Why can constrained RPA screen in two steps, and why does U stay long-ranged in a metal?

I want to build a low-energy model for the t2g bands of Sr2RuO4. The constrained random-phase approximation (cRPA) tells me to split the polarization as P = P_d + P_r, define U = (1 − vP_r)⁻¹v, and leave the remaining screening to the model. These matrices do not commute, so why should screening U with P_d give back the fully screened W? And if the bands are metallic, how can U keep a 1/q² singularity? I would like to see a derivation and some numbers.

Answer

In the RPA, polarizations add in the inverse of the interaction, so they can be applied one after the other. The transitions that remove the 1/q² singularity are those at the Fermi surface, and these are withheld from U. Both statements follow from the premises below.

1. Premises and conventions

(a) The reference system is a crystal of volume Ω with independent, spin-degenerate electrons at zero temperature. The Bloch states |nk⟩ have energies E_nk and occupations f_nk, and the Fermi level is μ. A finite number of bands and of reciprocal lattice vectors G is kept, so all matrices are finite.

(b) Units are SI. For a wave vector q ≠ 0 in the first Brillouin zone, the bare interaction is the diagonal, positive definite matrix

v_GG′ = δ_GG′ e²/(ε₀|q + G|²).

For Gaussian units, replace e²/ε₀ by 4πe².

(c) The polarization P is defined by δn = Pφ, where φ is the total potential energy felt by an electron and δn is the induced number density. In the RPA, P is the independent-particle response:

P_GG′(q, ω) = (2/Ω) Σ_knm ρ_nm(G) ρ_nm(G′)* (f_nk − f_m,k+q)/(ħω + E_nk − E_m,k+q + i0),   (1)

with ρ_nm(G) = ⟨nk| exp(−i(q + G)·r) |m,k+q⟩. The factor 2 counts spin. At ω = 0, a quotient with equal energies is read as the derivative df/dE = −δ(E − μ). In static limits, ω is set to zero before q → 0.

(d) A set of target bands, called d, is chosen. P_d contains the terms of (1) in which both n and m belong to d. P_r contains all other terms, including transitions between d and the remaining bands. Thus P = P_d + P_r.

(e) Every band outside d is completely filled or completely empty and stays at least Δ > 0 away from μ. The d bands have a finite, nonzero density of states N at μ, counted per volume and for both spins.

Premise (e) is first needed in section 4.

2. The two-step identity

An external density n_ext produces the total potential energy φ = v n_ext + v δn = v n_ext + vPφ. The screened interaction is defined by φ = W n_ext, so

W = v + vPW, that is W = (1 − vP)⁻¹v.   (2)

The partially screened interaction is the same construction with P_r in place of P:

U = (1 − vP_r)⁻¹v.   (3)

Take any q and ω at which the inverses in (2) and (3) exist. Equation (3) says that v = (1 − vP_r)U. Insert this for the v that multiplies P_d:

1 − vP = (1 − vP_r) − vP_d
= (1 − vP_r) − (1 − vP_r)UP_d
= (1 − vP_r)(1 − UP_d).   (4)

No two matrices were interchanged. The left side and the first factor on the right are invertible, so the second factor is invertible too. The inverse of a product is the product of the inverses in reverse order, which gives

W = (1 − UP_d)⁻¹(1 − vP_r)⁻¹v.

The last two factors are U, and therefore

W = (1 − UP_d)⁻¹U.   (5)

This is (2) with v replaced by U and P replaced by P_d. The RPA for the d bands, with U(ω) as their interaction, reproduces the RPA interaction of the whole crystal.

Inverting (2), (3) and (5) gives the additive forms

W⁻¹ = v⁻¹ − P_r − P_d,
U⁻¹ = v⁻¹ − P_r,
U⁻¹ = W⁻¹ + P_d.   (6)

They also show why W must not serve as the interaction of the model. Screening it again with P_d would give (v⁻¹ − P_r − 2P_d)⁻¹, in which the d transitions count twice.

3. The static interactions are ordered

Set ω = 0. The occupation does not increase with energy, so the quotient in each term of (1) is negative or zero. It multiplies the matrix ρρ†, which is positive semidefinite. Hence −P_d and −P_r are both positive semidefinite.

Write X ≥ Y when X − Y is positive semidefinite. Then (6) gives W⁻¹ ≥ U⁻¹ ≥ v⁻¹. Since v⁻¹ is positive definite, the static U and W exist. Inversion reverses the order of positive definite matrices, so

0 < W ≤ U ≤ v.   (7)

4. U keeps the Coulomb singularity

A term of P_r contributes when one of its states is occupied and the other is empty. At least one of the two lies outside d, so by (e) their energies differ by at least Δ.

Let u_nk be the cell-periodic part of a Bloch state, an eigenfunction of the Bloch Hamiltonian H_k. Then ρ_nm(0) = ⟨u_nk|u_m,k+q⟩. Letting H_k+q act to the right and H_k to the left gives

ρ_nm(0) = ⟨u_nk| H_k+q − H_k |u_m,k+q⟩/(E_m,k+q − E_nk).   (8)

The numerator is of order q, because H_k+q − H_k = q·∇_k H_k + O(q²). The denominator is at least Δ in magnitude. Thus ρ_nm(0) is of order q for every contributing transition, while the elements with G ≠ 0 are bounded by 1 in magnitude. The energy denominators in (1) are also bounded away from zero. To leading order in q, for G and G′ both nonzero,

(P_r)_00 = −q·A·q,
(P_r)_G0 = −(Bq)_G,
(P_r)_GG′ = −C_GG′.

Here A, B and C are finite matrices independent of q. A is 3 × 3, B has three columns, and C is positive semidefinite.

By (6), U⁻¹ has the corner element ε₀q²/e² + q·A·q, the column Bq below it, and the remaining block

D_GG′ = δ_GG′ ε₀|G|²/e² + C_GG′.

D is positive definite and hence invertible. The block-inversion (Schur complement) formula gives, to leading order,

1/U_00 = ε₀q²/e² + q·(A − B†D⁻¹B)·q.

Every term is of second order in q. With the unit vector s = q/|q|, the result is

U_00(q → 0, ω = 0) = e²/(ε₀ ε_r q²),   (9)

ε_r = 1 + (e²/ε₀) s·(A − B†D⁻¹B)·s.

In Gaussian units (9) reads 4πe²/(ε_r q²). The constant ε_r is finite because A, B and D⁻¹ are finite, and ε_r ≥ 1 because U ≤ v. It can depend on the direction s, and the term B†D⁻¹B is its local-field correction. U thus has the same 1/q² singularity as the bare interaction, which is what long-ranged means here.

5. W loses the singularity

Let P_intra be the part of P_d with n = m. For these terms |ρ_nn(0)| → 1 as q → 0, and the quotient in (1) tends to −δ(E_nk − μ). Therefore −P_intra tends to N⟨ρρ†⟩, where the brackets denote the Fermi-surface average weighted by the density of states.

Call M the limit of v⁻¹ − P_intra as q → 0. For any vector x,

x†Mx = (ε₀/e²) Σ_G |G|² |x_G|² + N⟨|ρ†x|²⟩.

For this to vanish, the first term requires x_G = 0 for all G ≠ 0. The second term then equals N|x_0|², which forces x_0 = 0. So M is positive definite and has a finite inverse.

The terms of −P left out of −P_intra are positive semidefinite, so W ≤ (v⁻¹ − P_intra)⁻¹. The right side tends to M⁻¹, and W_00 stays bounded as q → 0.

The same argument applies to U if a band with a nonzero density of states at μ is left in P_r. Confining the Fermi surface to d is therefore necessary for (9).

6. Numerical illustration: a layered t2g model

All parameters here are assumed, and the results belong to this model and are not values for Sr2RuO4. Take square layers with lattice constant a = 0.4 nm and spacing c = 0.6 nm, so that the cell volume is Ω_c = a²c. There are three bands, with no hopping between layers:

E_xz = −2t cos(k_x a),
E_yz = −2t cos(k_y a),
E_xy = −2t [cos(k_x a) + cos(k_y a)].

Assume t = 0.3 eV and μ = 0.3 eV, so that 0 < μ < 2t. The model keeps G = 0 alone, with ρ = 1 within a band and ρ = 0 between different t2g bands. For q along the stacking axis, the other bands are represented by P_r = −(ε_r − 1)ε₀q²/e², with an assumed ε_r = 5.

A wave vector along this axis leaves the band energies unchanged. Each quotient in (1) is then −δ(E − μ), so P_d = −N at every such q. Write N = g/Ω_c, where g is the density of states per cell.

The xz band has two Fermi points, at k_x a = ±κ with cos κ = −μ/(2t). At each, the slope with respect to k_x a has magnitude 2t sin κ. Including spin,

g₁(μ) = 2 × (1/2π) × 2/(2t sin κ) = 2/[π√(4t² − μ²)] = 1.23 eV⁻¹.

The yz band gives the same. The xy band is a family of such chains, one for each k_y, with Fermi level μ + 2t cos(k_y a). Average g₁ over k_y, and put y = cos(k_y a) and η = μ/(4t):

g_xy = [1/(π²t)] ∫ dy/√[(1 − y²)(1 − (y + 2η)²)],

with y running from −1 to 1 − 2η. The integral is the complete elliptic integral K with parameter 1 − η² (the squared modulus), so

g_xy = K(1 − η²)/(π²t) = 0.946 eV⁻¹.

The total is g = 2g₁ + g_xy = 3.40 eV⁻¹. Equations (3) and (5) become

U = e²/(ε₀ ε_r q²),
W = U/(1 + NU) = e²/[ε₀ ε_r (q² + q_s²)],

with q_s = √(e²N/(ε₀ε_r)) = 11.3 nm⁻¹. Dividing each interaction by Ω_c gives an energy, listed here in eV:

q (nm⁻¹) | v/Ω_c | U/Ω_c | W/Ω_c in two steps, (5) | W/Ω_c in one step, (2)
0.05 | 7.54 × 10⁴ | 1.51 × 10⁴ | 0.2944 | 0.2944
0.5 | 754 | 151 | 0.2939 | 0.2939
5 | 7.54 | 1.51 | 0.2463 | 0.2463

The two routes to W agree. From the largest to the smallest q, U grows by a factor of 10000, whereas W grows by a factor of 1.20 and approaches W/Ω_c = 1/g = 0.294 eV.

Screening W a second time with P_d would halve this limit, to 1/(2g) = 0.147 eV. Moving the xy band from P_d into P_r would leave W unchanged, but U/Ω_c would then level off at 1/g_xy = 1.06 eV. With all three metallic bands in P_d, U follows (9) and grows as 1/q².

The plot below shows the static v, U and W, each divided by Ω_c, against q along the stacking axis on logarithmic scales, for t = 0.3 eV, μ = 0.3 eV and ε_r = 5. With all three bands in P_d, U runs parallel to the bare 1/q² line, lower by the factor ε_r, while W stays close to 1/g = 0.294 eV. With the xy band moved into P_r, U loses the singularity too and levels off at 1/g_xy = 1.06 eV as q → 0.

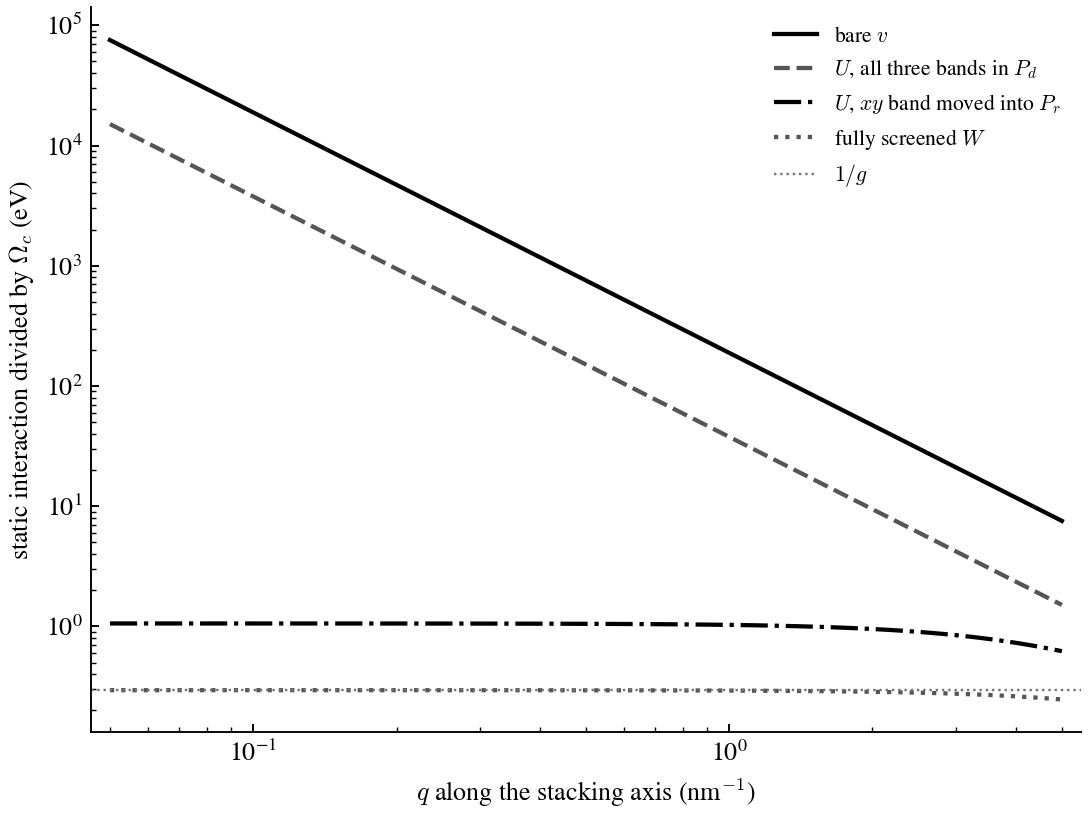

